# Lyapunov equation for Gaussian steady states and the 3 dB intracavity limit

## 1. Premises and conventions

- There are $n$ bosonic modes with dimensionless quadratures $r=(x_1,p_1,\dots,x_n,p_n)^T$ and $[r_j,r_k]=i\Omega_{jk}$. For one mode,
$$\Omega=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad a=\frac{x+ip}{\sqrt2}.$$
The vacuum variance of $x$ and of $p$ is $1/2$.
- The Hamiltonian is quadratic: $H=\tfrac{\hbar}{2}\,r^TGr$, with $G$ real, symmetric and constant.
- The jump operators are linear: $L_\mu=c_\mu^Tr$, with constant complex vectors $c_\mu$. Define $C=\sum_\mu c_\mu c_\mu^\dagger$. It is Hermitian, so $\mathrm{Re}\,C$ is symmetric and $\mathrm{Im}\,C$ antisymmetric.
- The state obeys
$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_\mu\Big(L_\mu\rho L_\mu^\dagger-\tfrac12\{L_\mu^\dagger L_\mu,\rho\}\Big).$$
- Second moments are finite, and the traces below may be rearranged cyclically.
- The covariance matrix is $V_{jk}=\tfrac12\langle\{r_j-m_j,\,r_k-m_k\}\rangle$, with $m=\langle r\rangle$.
- A matrix is Hurwitz if all its eigenvalues have negative real part.

Strategy: find the equation of motion of the characteristic function $\chi(\xi,t)=\mathrm{Tr}[\rho(t)W]$, where $W=e^{i\xi^Tr}$ and $\xi$ is real. It yields both the covariance equation and the Gaussian form of the steady state.

## 2. Two identities for $W$

The commutator $[r_j,\xi^Tr]=i(\Omega\xi)_j$ is a number. With $e_j$ the $j$-th unit vector, the Baker–Campbell–Hausdorff formula therefore gives
$$e^{i\eta r_j}W(\xi)=W(\xi+\eta e_j)\,e^{-i\eta(\Omega\xi)_j/2},\qquad W(\xi)e^{i\eta r_j}=W(\xi+\eta e_j)\,e^{+i\eta(\Omega\xi)_j/2}.$$

Differentiate at $\eta=0$, then take the sum and the difference:
$$\tfrac12\{r_j,W\}=-i\,\partial_jW,\qquad [r_j,W]=-(\Omega\xi)_jW,\qquad \partial_j=\partial/\partial\xi_j.$$

## 3. Equation of motion of $\chi$

Cyclicity moves the generator onto $W$:
$$\dot\chi=\Big\langle\frac{i}{\hbar}[H,W]+\frac12\sum_\mu\big(L_\mu^\dagger[W,L_\mu]+[L_\mu^\dagger,W]L_\mu\big)\Big\rangle .$$
Write $u=\Omega\xi$.

**Hamiltonian part.** Since $G$ is symmetric,
$$\frac i2\sum_{jk}G_{jk}\big(r_j[r_k,W]+[r_j,W]r_k\big)=-\frac i2\sum_j(Gu)_j\{r_j,W\}=-(Gu)^T\nabla W .$$

**One jump operator.** The second identity gives $[W,L]=(c^Tu)W$ and $[L^\dagger,W]=-(c^\dagger u)W$. The jump term is thus
$$\tfrac12\big[(c^Tu)L^\dagger W-(c^\dagger u)WL\big].$$
Symmetrise the products:
$$L^\dagger W=\tfrac12\{L^\dagger,W\}-\tfrac12(c^\dagger u)W,\qquad WL=\tfrac12\{L,W\}+\tfrac12(c^Tu)W.$$
The jump term becomes
$$\tfrac14\big[(c^Tu)\{L^\dagger,W\}-(c^\dagger u)\{L,W\}\big]-\tfrac12|c^Tu|^2W .$$

**Sum over jumps.** Insert $\tfrac12\{r_j,W\}=-i\partial_jW$. The anticommutators combine to
$$-\frac i2\big[(C^*-C)u\big]^T\nabla W=-(\mathrm{Im}\,C\,u)^T\nabla W .$$
The last term sums to $-\tfrac12u^TCu\,W=-\tfrac12u^T\mathrm{Re}\,C\,u\,W$, because an antisymmetric matrix has no diagonal quadratic form.

**Collect.** Define
$$A=\Omega(G-\mathrm{Im}\,C),\qquad D=\Omega\,\mathrm{Re}\,C\,\Omega^T .$$
From $\Omega^T=-\Omega$ and $(\mathrm{Im}\,C)^T=-\mathrm{Im}\,C$ follows $A^T=-(G+\mathrm{Im}\,C)\Omega$. Hence
$$\boxed{\ \partial_t\chi=(A^T\xi)^T\nabla\chi-\tfrac12\,\xi^TD\xi\,\chi\ }$$

## 4. Solution and the Lyapunov equation

Fix $t$ and $\xi$. For $0\le s\le t$ set $y(s)=e^{A^T(t-s)}\xi$ and $f(s)=\chi(y(s),s)$. Since $y'=-A^Ty$, the gradient terms cancel:
$$f'(s)=-\tfrac12\,y^TDy\,f(s).$$
Integrate from $0$ to $t$:
$$\chi(\xi,t)=\chi_0\big(e^{A^Tt}\xi\big)\,e^{-\xi^TS(t)\xi/2},\qquad S(t)=\int_0^te^{As}De^{A^Ts}\,ds .$$

Near $\xi=0$, $\ln\chi=i\xi^Tm-\tfrac12\xi^TV\xi+\dots$. Comparison of the linear and quadratic terms gives
$$m(t)=e^{At}m(0),\qquad V(t)=e^{At}V(0)e^{A^Tt}+S(t).$$

Also
$$\dot S=e^{At}De^{A^Tt}=D+\int_0^t\frac{d}{ds}\big(e^{As}De^{A^Ts}\big)ds=D+AS+SA^T .$$
Differentiating $V(t)$ therefore yields
$$\boxed{\ \dot V=AV+VA^T+D\ }$$

## 5. Steady state for Hurwitz $A$

**Existence.** For Hurwitz $A$ there are $M,g>0$ with $\|e^{At}\|\le Me^{-gt}$. The integral
$$V_\infty=\int_0^\infty e^{At}De^{A^Tt}\,dt$$
converges, and
$$AV_\infty+V_\infty A^T=\int_0^\infty\frac{d}{dt}\big(e^{At}De^{A^Tt}\big)dt=-D .$$

**Uniqueness of the covariance.** Let $\Delta$ be the difference of two solutions. Then $A\Delta+\Delta A^T=0$, so $e^{At}\Delta e^{A^Tt}$ has zero time derivative. It equals $\Delta$ at $t=0$ and tends to zero as $t\to\infty$. Hence $\Delta=0$.

**Gaussian form.** As $t\to\infty$, $e^{A^Tt}\xi\to0$ and $\chi_0(0)=1$, so
$$\chi(\xi,t)\to e^{-\xi^TV_\infty\xi/2}$$
for each initial state within the premises. This limit belongs to a state: $V(t)+i\Omega/2\ge0$ holds at each $t$ and survives the limit, and a Gaussian with such a covariance is a density operator. It is stationary, since
$$e^{At}V_\infty e^{A^Tt}+S(t)=\int_t^\infty(\cdot)\,ds+\int_0^t(\cdot)\,ds=V_\infty ,$$
with the same integrand $e^{As}De^{A^Ts}$ in both integrals. A second stationary state within the premises would have to converge to the same $\chi$, so there is none.

## 6. Parametrically driven cantilever mode

**Drive.** A flexural mode has tip displacement $X$, mass $m_{\rm e}$, stiffness $k=m_{\rm e}\omega_0^2$ and modulated stiffness $k+k_p\sin2\omega_0t$. In the frame rotating at $\omega_0$,
$$X=\sqrt{\frac{\hbar}{2m_{\rm e}\omega_0}}\,\big(ae^{-i\omega_0t}+a^\dagger e^{i\omega_0t}\big)=\sqrt{\frac{\hbar}{m_{\rm e}\omega_0}}\,(x\cos\omega_0t+p\sin\omega_0t).$$

Premise: terms of the drive that oscillate in this frame are dropped. The average of $\sin(2\omega_0t)\,e^{-2i\omega_0t}$ over a period is $-i/2$, so $\tfrac12k_pX^2\sin2\omega_0t$ leaves
$$H=\frac{i\hbar\epsilon}{2}\big(a^{\dagger2}-a^2\big)=\frac{\hbar\epsilon}{2}(xp+px),\qquad \epsilon=\frac{k_p}{4m_{\rm e}\omega_0}=\frac{k_p\omega_0}{4k}.$$
Take $k_p\ge0$. Then $G=\epsilon\begin{pmatrix}0&1\\1&0\end{pmatrix}$ and $\Omega G=\mathrm{diag}(\epsilon,-\epsilon)$.

**Bath.** Premise: energy damping at rate $\kappa$ into a thermal bath of occupation $\bar n$, with jumps $\sqrt{\kappa(\bar n+1)}\,a$ and $\sqrt{\kappa\bar n}\,a^\dagger$. Their vectors are $\sqrt{\kappa(\bar n+1)/2}\,(1,i)^T$ and $\sqrt{\kappa\bar n/2}\,(1,-i)^T$. With $N=\bar n+\tfrac12$,
$$\mathrm{Re}\,C=\kappa N\,\mathbb 1,\qquad \mathrm{Im}\,C=-\frac\kappa2\,\Omega .$$

Since $\Omega^2=-\mathbb 1$,
$$A=\mathrm{diag}\Big(-\frac\kappa2+\epsilon,\;-\frac\kappa2-\epsilon\Big),\qquad D=\kappa N\,\mathbb 1 .$$
$A$ is Hurwitz for $\epsilon<\kappa/2$. The threshold is $\epsilon=\kappa/2$.

**Steady variances.** The integral of section 5 is elementary:
$$V_{pp}=\kappa N\int_0^\infty e^{-(\kappa+2\epsilon)t}dt=\frac{\kappa}{\kappa+2\epsilon}\,N,\qquad V_{xx}=\frac{\kappa}{\kappa-2\epsilon}\,N,\qquad V_{xp}=0 .$$

- At $\bar n=0$, $N=1/2$ is the vacuum variance, and the squeezed variance is $\kappa/(\kappa+2\epsilon)$ of vacuum.
- At $\bar n>0$ the same factor refers to the undriven thermal variance $N$.
- As $\epsilon\to\kappa/2$ from below, the factor tends to $1/2$, a reduction of $10\log_{10}2=$ 3.01 dB. The value $1/2$ is a limit and is not reached in a steady state, because $V_{xx}$ diverges there.
- $V_{pp}<1/2$ requires $(2\bar n+1)\kappa<\kappa+2\epsilon$, that is $\bar n<\epsilon/\kappa<1/2$.

As the drive approaches threshold, the squeezed variance falls only towards half its undriven value, while the amplified variance grows ever more steeply. The curves show $V_{pp}/N$ and $V_{xx}/N$ on a logarithmic scale against $2\epsilon/\kappa$; both ratios are independent of $\bar n$, and at fixed $2\epsilon/\kappa$ also of $\kappa$.

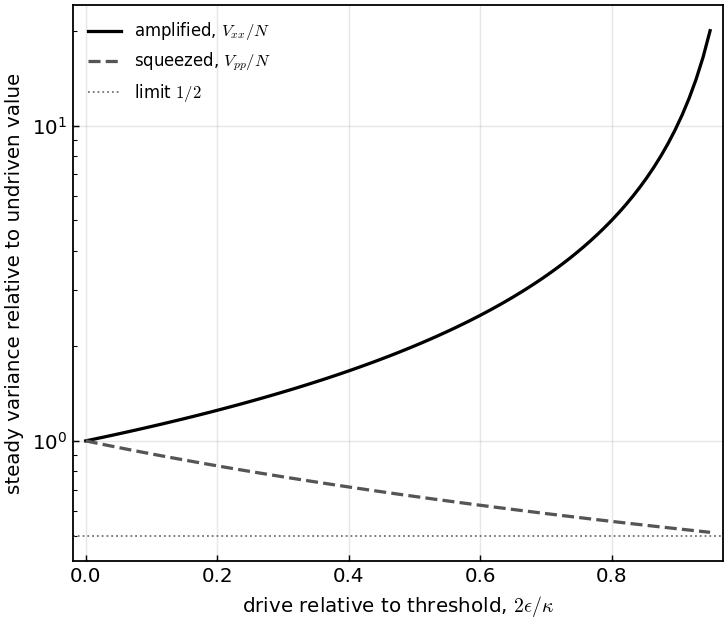

## 7. The bound for any constant quadratic drive of one mode

Keep the bath, but let $G$ be any real symmetric $2\times2$ matrix for which $A$ is Hurwitz. This includes detuning and any drive phase. Now $A=-\tfrac\kappa2\mathbb 1+\Omega G$, and $\mathrm{Tr}\,\Omega G=0$ because $\Omega$ is antisymmetric and $G$ symmetric. So $\mathrm{Tr}\,A=-\kappa$.

Let $V$ be the steady-state covariance matrix. As $D>0$, the integral of section 5 makes $V$ positive definite and hence invertible. Multiply $AV+VA^T=-\kappa N\,\mathbb 1$ by $V^{-1}$ from the right and take the trace:
$$2\,\mathrm{Tr}\,A=-\kappa N\,\mathrm{Tr}\,V^{-1}\quad\Rightarrow\quad \mathrm{Tr}\,V^{-1}=\frac1{v_-}+\frac1{v_+}=\frac2N ,$$
where $v_\pm$ are the eigenvalues of $V$. Since $1/v_+>0$,
$$\boxed{\ v_->\frac N2\ }$$
In the steady state, the smallest quadrature variance inside the resonator is above half its undriven value.

## 8. Numerical illustration: silicon cantilever

**Stiffness.** The model is a uniform Euler–Bernoulli beam along [100], with length 200 µm, width 30 µm and thickness 2 µm. Uniaxial stress with free sides requires $C_{12}e_1+(C_{11}+C_{12})e_2=0$ for the axial and lateral strains $e_1,e_2$. Young's modulus is then
$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$
The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) are assumed to apply at the bath temperature. They give $E=$ 130 GPa.

Let $z$ be the position divided by the length $\ell$. The fundamental clamped–free mode shape $\phi(z)$, normalised to $\phi(1)=1$, is proportional to
$$\cosh\beta z-\cos\beta z-\sigma(\sinh\beta z-\sin\beta z),\qquad \sigma=\frac{\cosh\beta+\cosh i\beta}{\sinh\beta+\sin\beta},$$
where $\cosh i\beta=\cos\beta$ and $\beta=$ 1.875 is the smallest positive root of $1+\cos\beta\cosh\beta=0$. Equating the bending energy to $\tfrac12kX^2$, with width $w$ and thickness $d$,
$$k=\frac{E\,wd^3}{12\,\ell^3}\int_0^1\phi''(z)^2dz=\text{ }$$
1.00 N/m.

**Rates.** The mode frequency is prescribed as $\omega_0/2\pi=$ 60000 s⁻¹, which sets $m_{\rm e}=k/\omega_0^2=$ 7.07 × 10⁻¹² kg. The quality factor is assumed to be $Q=$ 10000, so $\kappa=\omega_0/Q=$ 37.7 s⁻¹. The drive is set to $2\epsilon/\kappa=$ 0.9 of threshold. By $\epsilon=k_p\omega_0/4k$ this needs a relative stiffness modulation $k_p/k=4\epsilon/\omega_0=$ 1.80 × 10⁻⁴.

**Thermal noise.** At $T=$ 300 K, $N=\tfrac12\coth(\hbar\omega_0/2k_BT)=$ 1.04 × 10⁸. The tip quadratures are $\sqrt{\hbar/m_{\rm e}\omega_0}$ times $x$ and $p$, and $\hbar/m_{\rm e}\omega_0=\hbar\omega_0/k$. Their steady standard deviations are:

| Quadrature | Variance factor | Standard deviation (nm) |
|---|---|---|
| undriven, either | 1 | 0.0642 |
| $\sin\omega_0t$, squeezed | 0.526 | 0.0466 |
| $\cos\omega_0t$, amplified | 10 | 0.203 |

The squeezed variance lies at −2.79 dB relative to the undriven one. The slower variance relaxes with time constant $1/(\kappa-2\epsilon)=$ 0.265 s.

This is squeezing of thermal noise: $\bar n>1/2$ here, so $V_{pp}$ stays above the vacuum value. The condition $\bar n<1/2$ reads $T<\hbar\omega_0/(k_B\ln3)=$ 2.62 × 10⁻⁶ K for this model mode.